\section*{Pressure-cycle purging of a silane cylinder connection: solution key}

\subsection*{Problem}

A connection between a closed silane cylinder and its gas panel has been opened and holds air. It is purged with nitrogen in $n$ cycles. Each cycle fills the connection from the absolute pressure $p_L$ to the absolute pressure $p_H>p_L$ and then vents it back to $p_L$. The nitrogen of the air and that of the purge gas are one species, so the tracked impurity is the oxygen of the air. Its mole fraction is $c_0$ when the first fill begins, $c_n$ after $n$ cycles, and $c_p$ in the purge gas.

Premises: the gas is ideal and isothermal at temperature $T$, the volume $V$ is fixed, mixing is complete before each vent, and the walls neither take up nor release gas. There is no leak, and no gas flows back through the vent. Both $c_0$ and $c_p$ are positive.

\begin{enumerate}
\item[(a)] Derive $c_n$. \hfill [4 marks]
\item[(b)] Find by dimensional analysis which combination of $p_L$, $p_H$, $V$ and $RT$ can enter $c_n$. \hfill [3 marks]
\item[(c)] Separate the contributions of the initial air and the purge gas, and locate the crossover in each parameter. \hfill [5 marks]
\item[(d)] Derive the limits of few and many cycles and of small and large pressure ratio, with leading corrections. \hfill [6 marks]
\item[(e)] Find how the consumption of purge gas scales. \hfill [5 marks]
\item[(f)] Evaluate the results for two vents, with the data given in the solution. \hfill [7 marks]
\end{enumerate}

\subsection*{Solution (a): the cycle as a linear map}

At the start of a fill the connection holds the amount $p_LV/(RT)$ with oxygen fraction $c_k$. The fill adds $(p_H-p_L)V/(RT)$ with fraction $c_p$. The oxygen balance is
\begin{equation}
c_{k+1}\,\frac{p_HV}{RT}=c_k\,\frac{p_LV}{RT}+c_p\,\frac{(p_H-p_L)V}{RT}.
\label{balance}
\end{equation}
The vent removes gas of the mixed composition and leaves $c_{k+1}$ unchanged. With $r=p_L/p_H$, subtraction of $c_p$ gives
\begin{equation}
c_{k+1}-c_p=r\,(c_k-c_p).
\end{equation}
Each cycle multiplies the distance from $c_p$ by $r$, hence
\begin{equation}
\boxed{\,c_n=c_p+(c_0-c_p)\left(\frac{p_L}{p_H}\right)^{n}\,}
\label{main}
\end{equation}
If $c_0<c_p$, the same formula describes a rise: purging then adds oxygen.

\subsection*{Solution (b): dimensional analysis}

The quantities $c_0$, $c_p$ and $n$ are dimensionless. Let $p_L^{\alpha}p_H^{\beta}V^{\gamma}(RT)^{\delta}$ be dimensionless too. The molar energy $RT$ is the one factor that contains the amount of substance, so $\delta=0$. The remaining conditions for mass and length are
\begin{equation}
\alpha+\beta=0,\qquad -\alpha-\beta+3\gamma=0,
\end{equation}
and the condition for time repeats the first. Thus $\gamma=0$ and $\beta=-\alpha$: the four quantities enter through $p_L/p_H$ alone, and $c_n=f(c_0,c_p,n,p_L/p_H)$. Volume and temperature drop out. Equation \eqref{main} reduces the function further, to
\begin{equation}
\frac{c_n-c_p}{c_0-c_p}=e^{-\lambda},\qquad \lambda=n\ln\frac{p_H}{p_L}.
\label{collapse}
\end{equation}
Purges with equal $\lambda$ therefore reach the same normalised residue.

\subsection*{Solution (c): two sources and their crossover}

Equation \eqref{main} is a sum of two positive terms,
\begin{equation}
c_n=\underbrace{c_0r^n}_{\text{initial air}}+\underbrace{c_p(1-r^n)}_{\text{purge gas}},
\qquad
\chi=\frac{c_0r^n}{c_p(1-r^n)}=\frac{c_0}{c_p\,(r^{-n}-1)}.
\label{chi}
\end{equation}
For $\chi\ll1$ the purge gas sets the residue, and for $\chi\gg1$ the initial air does:
\begin{equation}
c_n=c_p(1-r^n)\,[1+\chi],\qquad c_n=c_0r^n\left[1+\frac1\chi\right].
\end{equation}
The brackets contain the full corrections. The crossover is defined by $\chi=1$. Solved for each parameter in turn, with the others fixed, it lies at
\begin{equation}
n_*=\frac{\ln(1+c_0/c_p)}{\ln(p_H/p_L)},\qquad
\frac{p_{L*}}{p_H}=\left(1+\frac{c_0}{c_p}\right)^{-1/n},
\label{nstar}
\end{equation}
\begin{equation}
c_{p*}=\frac{c_0}{r^{-n}-1},\qquad c_{0*}=c_p\,(r^{-n}-1).
\label{cpstar}
\end{equation}
For small $c_p$ the residue tends to $c_0r^n$, with the correction $c_p(1-r^n)$. For small $c_0$ it tends to $c_p(1-r^n)$, with the correction $c_0r^n$. Beyond $c_{p*}$ or $c_{0*}$ the respective correction has become the larger term.

\subsection*{Solution (d): limits in cycles and pressures}

\textbf{Small $\lambda$.} Expansion of \eqref{collapse} gives
\begin{equation}
c_n=c_0-(c_0-c_p)\left[\lambda-\frac{\lambda^2}{2}+O(\lambda^3)\right].
\end{equation}
The linear law, continued, meets the final value $c_p$ at $\lambda=1$. This marks the change from linear to exponential approach.

\textbf{Large $\lambda$.} The limit is $c_p$, and the correction is $(c_0-c_p)e^{-\lambda}$. This covers many cycles, $p_L\to0$ and $p_H\to\infty$. At fixed $n$ the correction scales as $p_L^{\,n}$ and as $p_H^{-n}$. If each vent stops at $p_L(1+\varepsilon)$, the excess over $c_p$ is multiplied by
\begin{equation}
(1+\varepsilon)^n=1+n\varepsilon+O(\varepsilon^2).
\label{error}
\end{equation}

\textbf{Small pressure swing, fixed $n$.} Let $s=(p_H-p_L)/p_L$, so that $r^n=(1+s)^{-n}$. For $s\to0$,
\begin{equation}
c_n=c_0-(c_0-c_p)\left[ns-\frac{n(n+1)}{2}s^2+O(s^3)\right].
\end{equation}

\textbf{Small pressure swing, fixed gas supply.} Let $\Theta=ns$ stay fixed while $n\to\infty$. Then $n\ln(1+\Theta/n)=\Theta-\Theta^2/(2n)+O(n^{-2})$, and
\begin{equation}
\frac{c_n-c_p}{c_0-c_p}=e^{-\Theta}\left[1+\frac{\Theta^2}{2n}+O(n^{-2})\right].
\label{flow}
\end{equation}
The leading term is the law of a perfectly mixed volume flushed at constant pressure $p_L$, where $\Theta$ is the supplied amount divided by the amount held. The first correction equals the leading term at $n=\Theta^2/2$, which marks the end of this regime.

\subsection*{Solution (e): consumption of purge gas}

Let a target $c_t$ be set with $c_p<c_t<c_0$, and let
\begin{equation}
D=\frac{c_0-c_p}{c_t-c_p},\qquad \nu=\frac{\ln D}{\ln(p_H/p_L)}.
\label{target}
\end{equation}
The required number of cycles is $\nu$ rounded up to a whole number. With $\nu$ treated as continuous, the consumed amount is
\begin{equation}
G=\nu\,\frac{(p_H-p_L)V}{RT}=\frac{V\ln D}{RT}\,p_m,\qquad
p_m=\frac{p_H-p_L}{\ln(p_H/p_L)}=\int_0^1p_L^{1-u}\,p_H^{u}\,du.
\label{gas}
\end{equation}
The integrand grows with $p_L$ for $u<1$ and with $p_H$ for $u>0$, so $G$ grows with both pressures. Two consequences follow:
\begin{itemize}
\item A lower $p_L$ at fixed $p_H$ saves both cycles and gas.
\item A higher $p_H$ at fixed $p_L$ saves cycles but costs gas.
\end{itemize}
The limits of the mean pressure are
\begin{equation}
p_m=p_L\left[1+\frac s2+O(s^2)\right]\quad(s\to0),\qquad
p_m=\frac{p_H}{\ln(p_H/p_L)}\left[1-\frac{p_L}{p_H}\right].
\end{equation}
The second form holds for every ratio, and its bracket tends to 1 for $p_L/p_H\to0$. In the first form the correction $s/2$ equals the leading term at $s=2$, that is at $p_H=3p_L$. This is taken as the crossover between small and large swing.

\subsection*{Solution (f): numbers}

The connection has $V=$ 20 cm$^3$ and $T=$ 295 K, and it is filled to $p_H=$ 500 kPa. Vent A reaches $p_L=$ 10 kPa with a vacuum generator. Vent B stops at $p_L=$ 100 kPa. The oxygen fractions are assumed to be $c_0=$ 0.21 for the air and $c_p=$ 10⁻⁹ for the purge nitrogen. The target is $c_t=$ 10⁻⁸. All results below belong to this model connection.

Equations \eqref{main}, \eqref{nstar}, \eqref{target} and the whole-cycle consumption $n(p_H-p_L)V/(RT)$ give:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Vent A & Vent B\\
\hline
$p_L/p_H$ & 0.0200 & 0.200\\
Crossover $n_*$ & 4.90 & 11.9\\
Continuous cycle number $\nu$ & 4.34 & 10.5\\
Required whole cycles & 5 & 11\\
Oxygen fraction reached & 1.67 × 10⁻⁹ & 5.30 × 10⁻⁹\\
Nitrogen consumed (mol) & 0.0200 & 0.0359\\
Oxygen left at $p_L$ (mol) & 1.36 × 10⁻¹³ & 4.32 × 10⁻¹²\\
\hline
\end{tabular}
\end{center}

The last row is $c_np_LV/(RT)$. Vent A needs fewer cycles and less nitrogen, in accord with (e). For both vents $\ln(p_H/p_L)>1$, so the first cycle already passes the linear regime. Both also have $s>2$ and lie on the large-swing side.

The oxygen fraction levels off at $c_p$ for low vent pressure and rises from this floor as a power of $p_L$, more steeply for more cycles. The curves show $c_n$ from \eqref{main} against $p_L$ for four cycle numbers, with $p_H=$ 500 kPa, $c_0=$ 0.21 and $c_p=$ 10⁻⁹ held fixed. At the pressure of vent A the curve for four cycles still lies above the target and that for five lies below it, while at the pressure of vent B only the curve for 11 cycles lies below it.

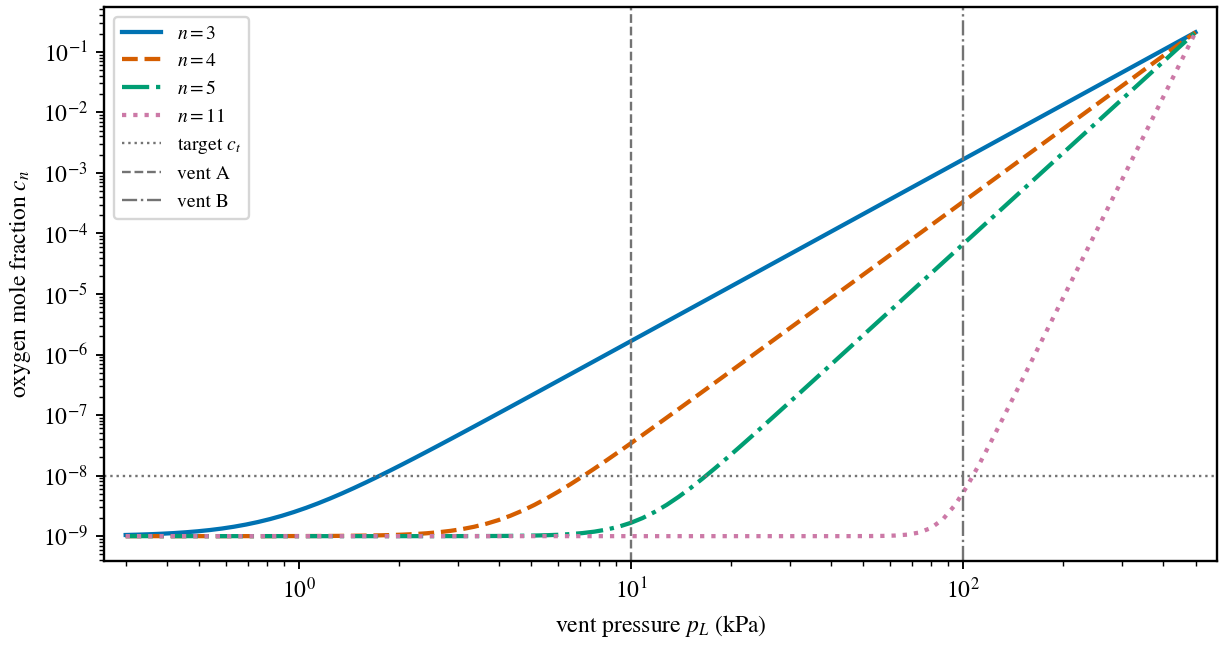

The course of the purge with vent A shows the crossover:

\begin{center}
\begin{tabular}{ccc}
\hline
$n$ & $c_n$ & $\chi$\\
\hline
1 & 0.00420 & 4.29 × 10⁶\\
2 & 8.40 × 10⁻⁵ & 8.40 × 10⁴\\
3 & 1.68 × 10⁻⁶ & 1680\\
4 & 3.46 × 10⁻⁸ & 33.6\\
5 & 1.67 × 10⁻⁹ & 0.672\\
6 & 1.01 × 10⁻⁹ & 0.0134\\
\hline
\end{tabular}
\end{center}

The ratio $\chi$ passes 1 between the fourth and the fifth cycle. Up to the fourth cycle the initial air is the larger source, and from the fifth on the purge gas is.

The other crossovers follow from \eqref{nstar} and \eqref{cpstar}. With four cycles, the two sources become equal at $p_{L*}=$ 4.15 kPa. With five cycles of vent A, they become equal at a purge-gas fraction $c_{p*}=$ 6.72 × 10⁻¹⁰. The assumed nitrogen lies above this value, so after five cycles a cleaner purge gas can remove more than half of the residue, whereas further cycles with the same gas cannot go below $c_p$.

Finally, let every vent A stop too early by the relative deviation $\varepsilon=$ 0.1. By \eqref{error}, the excess over $c_p$ after five cycles is multiplied by 1.61. The oxygen fraction becomes 2.08 × 10⁻⁹, which still meets the target.